\section*{Limits and scaling of the closest-vote majority on a DRAM bitline}

\subsection*{Model and dimensionless groups}

I take an odd number $N$ of cells on one bitline. Cell $i$ has capacitance $C_i=C(1+s x_i)$ and holds either $V_{DD}$ ($\sigma_i=+1$) or $0$ ($\sigma_i=-1$). The bitline has a fixed capacitance $C_b$ and is precharged to $V_{DD}/2$, as is the reference input of the sense amplifier. I assume that all $N$ rows are connected, that charge sharing is complete before sensing, and that there is no leakage and no coupling to other lines. Charge conservation then gives the bitline signal
\begin{equation}
\Delta V=\frac{V_{DD}}{2}\,\frac{\sum_i\sigma_i C_i}{C_b+\sum_i C_i}.
\end{equation}
The amplifier returns a one when $\Delta V>S_o\xi$. I take $\xi$ and the $x_i$ as independent standard normal variables, so $s$ is the standard deviation of the relative cell capacitance and $S_o$ that of the input offset. Probabilities refer to an ensemble of bitlines holding one fixed pattern. A closest vote has $\sum_i\sigma_i=\pm1$. Since $\xi$ is symmetric, both signs fail equally often, and I choose $+1$.

The quantities $C$, $C_b$, $V_{DD}$ and $S_o$ carry two independent dimensions, so a probability depends on them through two ratios, $b$ and $u$. Together with $N$ and $s$ these make four groups. I also define two combinations, $w$ and $\rho$:
\begin{equation}
b=\frac{C_b}{C},\qquad u=\frac{2S_o}{V_{DD}},\qquad w=u(b+N),\qquad \rho=\frac{s}{u}.
\end{equation}
Here $w=S_o/\Delta V_0$ is the offset in units of the nominal signal $\Delta V_0=V_{DD}/[2(b+N)]$.

For positive total capacitance I multiply the failure condition $\Delta V<S_o\xi$ by $2(C_b+\sum_iC_i)/(CV_{DD})$ and obtain
\begin{equation}\label{eq:fail}
1+s\sum_i\sigma_i x_i-w\xi-us\,\xi\sum_i x_i<0 .
\end{equation}
Taking the total capacitance at its mean removes the last term, which I restore in the final section. What remains is Gaussian with mean $1$ and variance $v=Ns^2+w^2$, so the failure probability is
\begin{equation}\label{eq:P}
P=Q(Z),\qquad Z=v^{-1/2}=\left[Ns^2+\left(\frac{2S_o(C_b+NC)}{CV_{DD}}\right)^2\right]^{-1/2},
\end{equation}
where $Q(Z)=\int_Z^\infty\varphi(t)\,dt$ and $\varphi(t)=e^{-t^2/2}/\sqrt{2\pi}$. The four groups have collapsed into the single margin $Z$. At fixed $s$, scaling both capacitances or both voltages by a common factor leaves $P$ unchanged. I write $f=w^2/v$ for the offset's share of the variance.

\subsection*{Numbers for a short bitline}

I set $C_b=30$ fF and $C=15$ fF, and I assume the model parameters $V_{DD}=1.2$ V, $S_o=10$ mV and $s=0.06$. All numerical results below belong to this model. The groups are $b=2$, $u=0.0167$ and $\rho=3.60$, and \eqref{eq:P} gives:
\begin{center}
\begin{tabular}{ccccc}
$N$ & $\Delta V_0$ (mV) & $f$ & $Z$ & $P$\\ \hline
3 & $120$ & $0.391$ & $7.51$ & $3.0 \times 10^{-14}$\\
5 & $85.7$ & $0.431$ & $5.62$ & $9.3 \times 10^{-9}$\\
7 & $66.7$ & $0.472$ & $4.58$ & $2.3 \times 10^{-6}$\\
9 & $54.5$ & $0.509$ & $3.89$ & $5.0 \times 10^{-5}$\\
15 & $35.3$ & $0.598$ & $2.73$ & $0.0032$
\end{tabular}
\end{center}

To turn limits of $Z$ into limits of $P$, I integrate the tail by parts for large $Z$ and expand $\varphi$ about zero for small $Z$:
\begin{equation}\label{eq:tails}
Q(Z)=\begin{cases}
\dfrac{\varphi(Z)}{Z}\left[1-Z^{-2}+O(Z^{-4})\right], & Z\gg1,\\[2ex]
\dfrac12-\dfrac{Z}{\sqrt{2\pi}}\left[1-\dfrac{Z^2}{6}+O(Z^4)\right], & Z\ll1.
\end{cases}
\end{equation}
Thus $v\sim1$ separates failures that are exponentially rare, with $\ln P\simeq-1/(2v)$, from an output that approaches a random bit.

\subsection*{Mismatch against offset}

Expanding $v^{-1/2}$ in the smaller of its two terms gives
\begin{equation}
Z=\begin{cases}
\dfrac1w\left[1-\dfrac{Ns^2}{2w^2}+\dots\right], & Ns^2\ll w^2,\\[2ex]
\dfrac{1}{s\sqrt N}\left[1-\dfrac{w^2}{2Ns^2}+\dots\right], & w^2\ll Ns^2.
\end{cases}
\end{equation}
The first line covers small $s$, large $S_o$ and low $V_{DD}$, and there $Z$ is proportional to the supply. The second covers large $s$, small $S_o$ and high $V_{DD}$, and there the voltages and $b$ drop out of the leading term. No supply voltage therefore brings $P$ below $Q(1/(s\sqrt N))$, which is $3.2 \times 10^{-22}$ for three rows. The probability that some $C_i$ is negative is at most $NQ(1/s)$, and I restrict the large-$s$ regime to values for which this is far below $P$. In the setting, $Q(1/s)=1.1 \times 10^{-62}$.

The two variances are equal at $s_\times=w/\sqrt N$ or, solved for the offset, at $S_\times=s\sqrt N\,\Delta V_0$. For $N=3$, varying one parameter at a time, I find $s_\times=0.0481$ and $S_\times=12.5$ mV.

The weaker source affects $P$ well before that point. Differentiating \eqref{eq:P} and using \eqref{eq:tails} gives
\begin{equation}
\frac{d\ln P}{dv}=\frac{Z^3\varphi(Z)}{2Q(Z)}=\frac{Z^4}{2}\left[1+Z^{-2}+O(Z^{-4})\right].
\end{equation}
If one source alone gives a variance $v_0\ll1$, adding a variance $\epsilon\ll v_0$ raises $\ln P$ by $\epsilon/(2v_0^2)$ to leading order. The probability therefore doubles at
\begin{equation}\label{eq:double}
\epsilon\simeq2v_0^2\ln2 ,
\end{equation}
which is a fraction $2v_0\ln2$ of the variance crossover $\epsilon=v_0$. For three rows with the offset alone, $P=1.8 \times 10^{-33}$, and \eqref{eq:double} says that a mismatch $s=0.00472$ doubles it. With the mismatch alone, an offset of $1.53$ mV doubles $P$. Both estimates agree within one percent with the numerical roots of \eqref{eq:P}, and both are below one fifth of the corresponding crossovers $s_\times$ and $S_\times$.

\subsection*{Short and long bitlines}

At $b=0$ the margin is $Z_c=(Ns^2+u^2N^2)^{-1/2}$. I write $v=u^2[N\rho^2+(b+N)^2]$ and expand in $b$ and in $1/b$:
\begin{equation}\label{eq:b}
Z=\begin{cases}
Z_c\left[1-\dfrac{b}{N+\rho^2}+O(b^2)\right], & b\to0,\\[2ex]
\dfrac{1}{ub}\left[1-\dfrac Nb+\dfrac{N^2-N\rho^2/2}{b^2}+O(b^{-3})\right], & b\to\infty.
\end{cases}
\end{equation}
On a long bitline the leading margin is independent of the row count, and the mismatch first enters at order $b^{-2}$ relative to it. On a short bitline the margin saturates at $Z_c$. I define the crossover as the intersection of the two leading terms:
\begin{equation}
b_\times=\sqrt{N(N+\rho^2)} .
\end{equation}
Without mismatch this is $C_b=NC$, and mismatch moves it to longer bitlines. For three rows $b_\times=6.92$, or $C_b=104$ fF. Since $b_\times$ grows with $N$ and its value $3.74$ at $N=1$ already exceeds $b$, the setting lies on the short side for every row count.

For $N=3$ I have $Z_c=8.67$, and the first line of \eqref{eq:b} gives $7.58$ against the unexpanded $7.51$. Removing the bitline capacitance altogether would lower $P$ from $3.0 \times 10^{-14}$ to $2.1 \times 10^{-18}$.

\subsection*{Few and many rows}

For the expansions I treat $N$ as continuous. The variance is a quadratic,
\begin{equation}\label{eq:quad}
v=u^2\left[b^2+(2b+\rho^2)N+N^2\right],
\end{equation}
and its two ends give
\begin{equation}\label{eq:N}
Z=\begin{cases}
\dfrac{1}{ub}\left[1-\dfrac{(2b+\rho^2)N}{2b^2}+\dots\right], & N\ll\dfrac{b^2}{2b+\rho^2},\\[2ex]
\dfrac{1}{uN}\left[1-\dfrac{2b+\rho^2}{2N}+\dots\right], & N\gg2b+\rho^2.
\end{cases}
\end{equation}
If $\rho^2\gg b$, the linear term dominates over a wide range between these bounds, and there $Z\simeq1/(s\sqrt N)$. The margin then falls successively as $N^0$, $N^{-1/2}$ and $N^{-1}$. In the setting the bounds are $0.236$ and $17.0$. No physical row count reaches the first regime, and all the tabulated ones lie between the bounds. When $N$ is large compared with both $2b+\rho^2$ and $1/u=60$, equations \eqref{eq:tails} and \eqref{eq:N} give $P\simeq\frac12-1/(\sqrt{2\pi}\,uN)$.

Mismatch supplies the larger variance where $\rho>(b+N)/\sqrt N$. The right side has its minimum $2\sqrt b$ at $N=b$, so for $\rho<2\sqrt b$ the offset dominates at every $N$. For $\rho>2\sqrt b$ I solve the quadratic in $\sqrt N$ and find that mismatch dominates in the window $N_-<N<N_+$, with
\begin{equation}
N_\pm=\frac14\left(\rho\pm\sqrt{\rho^2-4b}\right)^2,\qquad N_+N_-=b^2 .
\end{equation}
On a logarithmic axis the window is centred on $N=b$, where the cells and the bitline have equal capacitance. Here $\rho$ exceeds $2\sqrt b=2.83$, and the edges are $N_-=0.471$ and $N_+=8.49$. Mismatch dominates up to seven rows, and the offset from nine rows on.

\subsection*{Largest majority at a given failure probability}

I fix a target $P_*=Q(Z_*)<1/2$ and define $K=1/(uZ_*)$. Setting $v=Z_*^{-2}$ in \eqref{eq:quad} gives the largest admissible row count,
\begin{equation}\label{eq:Nmax}
N_{\max}=\sqrt{K^2+b\rho^2+\frac{\rho^4}{4}}-b-\frac{\rho^2}{2},
\end{equation}
which is positive for $K>b$. For weak mismatch I expand this root in $\rho^2$. For weak offset I write the condition as $N=N_s-(b+N)^2/\rho^2$, with $N_s=1/(sZ_*)^2$, and iterate once:
\begin{equation}
N_{\max}\simeq\begin{cases}
K-b-\dfrac{\rho^2}{2}\left(1-\dfrac bK\right), & s\to0,\\[2ex]
N_s-\dfrac{(N_s+b)^2}{\rho^2}, & u\to0.
\end{cases}
\end{equation}
The offset-limited count grows linearly with $V_{DD}/S_o$, and the mismatch-limited count grows as $s^{-2}$.

For $P_*=1 \times 10^{-9}$ I have $Z_*=6.00$. The offset alone would allow $K-b=8.00$ and the mismatch alone $N_s=7.72$. Together they allow $N_{\max}=4.48$, so the largest odd majority has three rows. Solved for the offset, the target requires
\begin{equation}
S_o\le\Delta V_0\sqrt{Z_*^{-2}-Ns^2}.
\end{equation}
The limit is $8.48$ mV for five rows and $3.40$ mV for seven. Nine rows exceed $N_s$ and miss the target even at zero offset. Putting $Z_*=1$ in \eqref{eq:Nmax} locates the crossover towards a random output at $N=52.1$.

The row count $N$ varies continuously in the figure, which shows the margin $Z$ of \eqref{eq:P} and the margin that each source alone would leave, at fixed $b=2$, $u=0.0167$ and $s=0.06$. The two single-source curves cross at $N_+=8.49$, beyond which the offset dominates and $Z$ approaches $1/w$. Because this crossing lies close to the target $Z_*=6.00$, both sources matter there: either alone would allow seven rows, but their combined margin falls below the target already at $N_{\max}=4.48$.

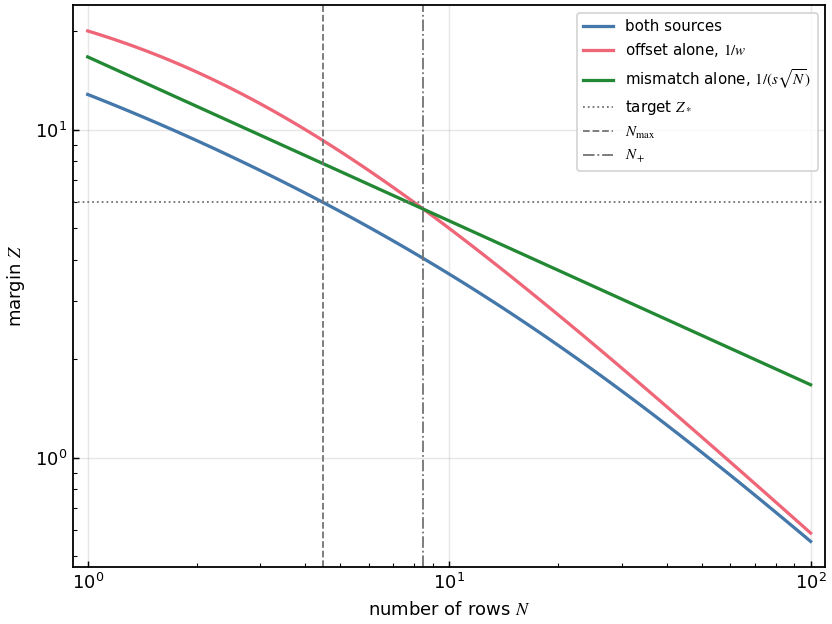

\subsection*{Small and large cells}

To vary $C$ at fixed $C_b$, I add the premise that the mean and the variance of a cell capacitance are both proportional to its area. Scaling the area by $k$ then replaces $s$ by $s/\sqrt k$ and $b$ by $b/k$. With $Z(N)$ denoting the margin of the original cell,
\begin{equation}
Z_k(N)=\left[\frac{Ns^2}{k}+u^2\left(N+\frac bk\right)^2\right]^{-1/2}=k\,Z(kN).
\end{equation}
Copying each input into $k$ rows gives the same margin, because the Gaussian variable then has mean $k$ and variance $kNs^2+u^2(b+kN)^2$. Both limits follow from \eqref{eq:N}:
\begin{equation}
Z_k\simeq\begin{cases}
\dfrac{k}{ub}\left[1-\dfrac{(2b+\rho^2)kN}{2b^2}\right], & k\to0,\\[2ex]
\dfrac{1}{uN}\left[1-\dfrac{2b+\rho^2}{2kN}\right], & k\to\infty.
\end{cases}
\end{equation}
The small-$k$ form is subject to the positivity restriction, now applied to $s/\sqrt k$. Saturation sets in at $k\sim(2b+\rho^2)/N$, which is $3.39$ for five rows. Doubling the cell gives five rows $Z_2=7.25$ and $P=2.0 \times 10^{-13}$, which meets the target. Since $Z_k<1/(uN)$ for every $k$, no cell size meets the target unless $N<K=10.0$.

\subsection*{Restoring the fluctuating total capacitance}

At fixed $\xi$ the whole left side of \eqref{eq:fail} is Gaussian. Its mean is $1-w\xi$ and its variance is $s^2\sum_i(\sigma_i-u\xi)^2=Ns^2+\delta$, with $\delta=s^2(Nu^2\xi^2-2u\xi)$. Averaging over $\xi$ gives
\begin{equation}\label{eq:full}
P_{\rm full}=\int_{-\infty}^{\infty}\varphi(\xi)\,Q\!\left(\frac{1-w\xi}{\sqrt{Ns^2+\delta}}\right)d\xi .
\end{equation}
This differs from the probability of $\Delta V<S_o\xi$ by at most the probability of a negative total capacitance. That is $Q((b+N)/(s\sqrt N))\le Q(2\sqrt b/s)$, and the last argument is $47.1$ here.

To expand in $\delta$, I introduce $g=Q((a-w\xi)/(s\sqrt N))$, whose average over $\xi$ is $G(a)=Q(aZ)$. A Gaussian tail obeys $\partial_VQ(m/\sqrt V)=\frac12\partial_m^2Q(m/\sqrt V)$, so the first-order change is $P_1=\frac12\partial_a^2\langle\delta\,g\rangle$ at $a=1$. Integration by parts gives $\langle\xi g\rangle=-wG'$ and $\langle\xi^2g\rangle=G+w^2G''$, and hence
\begin{equation}
P_1=uws^2G'''(1)+\frac{Nu^2s^2}{2}\left[G''(1)+w^2G''''(1)\right].
\end{equation}
I insert $Q''=Z\varphi$, $Q'''=-(Z^2-1)\varphi$ and $Q''''=Z(Z^2-3)\varphi$, together with $Ns^2Z^2=1-f$ and $w^2Z^2=f$. To first order in $\delta$, $\ln(P_{\rm full}/P)$ equals
\begin{equation}
L=\frac{P_1}{P}=-\frac{\varphi(Z)}{ZQ(Z)}\,\frac{f(1-f)}{N(b+N)}\left[Z^2-1-\frac{N\,[1+f(Z^2-3)]}{2(b+N)}\right].
\end{equation}
This vanishes when either source is absent. For large $Z$ it becomes
\begin{equation}
L\simeq-\frac{Z^2f(1-f)}{N(b+N)}\left[1-\frac{Nf}{2(b+N)}\right].
\end{equation}
The bracket lies between $1/2$ and $1$, and $f(1-f)\le1/4$. The leading term is therefore negative, with magnitude at most $Z^2/[4N(b+N)]$. To this order, taking the total capacitance at its mean gives a small relative error in $P$ when $Z^2\ll4N(b+N)$. Numerical integration of \eqref{eq:full} gives the comparison:
\begin{center}
\begin{tabular}{cccc}
$N$ & $Z^2/[4N(b+N)]$ & $e^{L}$ & $P_{\rm full}/P$\\ \hline
3 & $0.939$ & $0.455$ & $0.439$\\
5 & $0.226$ & $0.830$ & $0.827$\\
7 & $0.0832$ & $0.935$ & $0.934$\\
9 & $0.0383$ & $0.970$ & $0.970$\\
15 & $0.00730$ & $0.995$ & $0.995$
\end{tabular}
\end{center}
Equation \eqref{eq:P} overestimates the failure probability in every tabulated case. The largest factor is $2.28$, at three rows, where $P_{\rm full}$ corresponds to a margin of $7.61$ in place of $7.51$. With the fluctuation included, three rows fail with probability $1.3 \times 10^{-14}$ and five with $7.7 \times 10^{-9}$, so three rows still meet the target and five still miss it.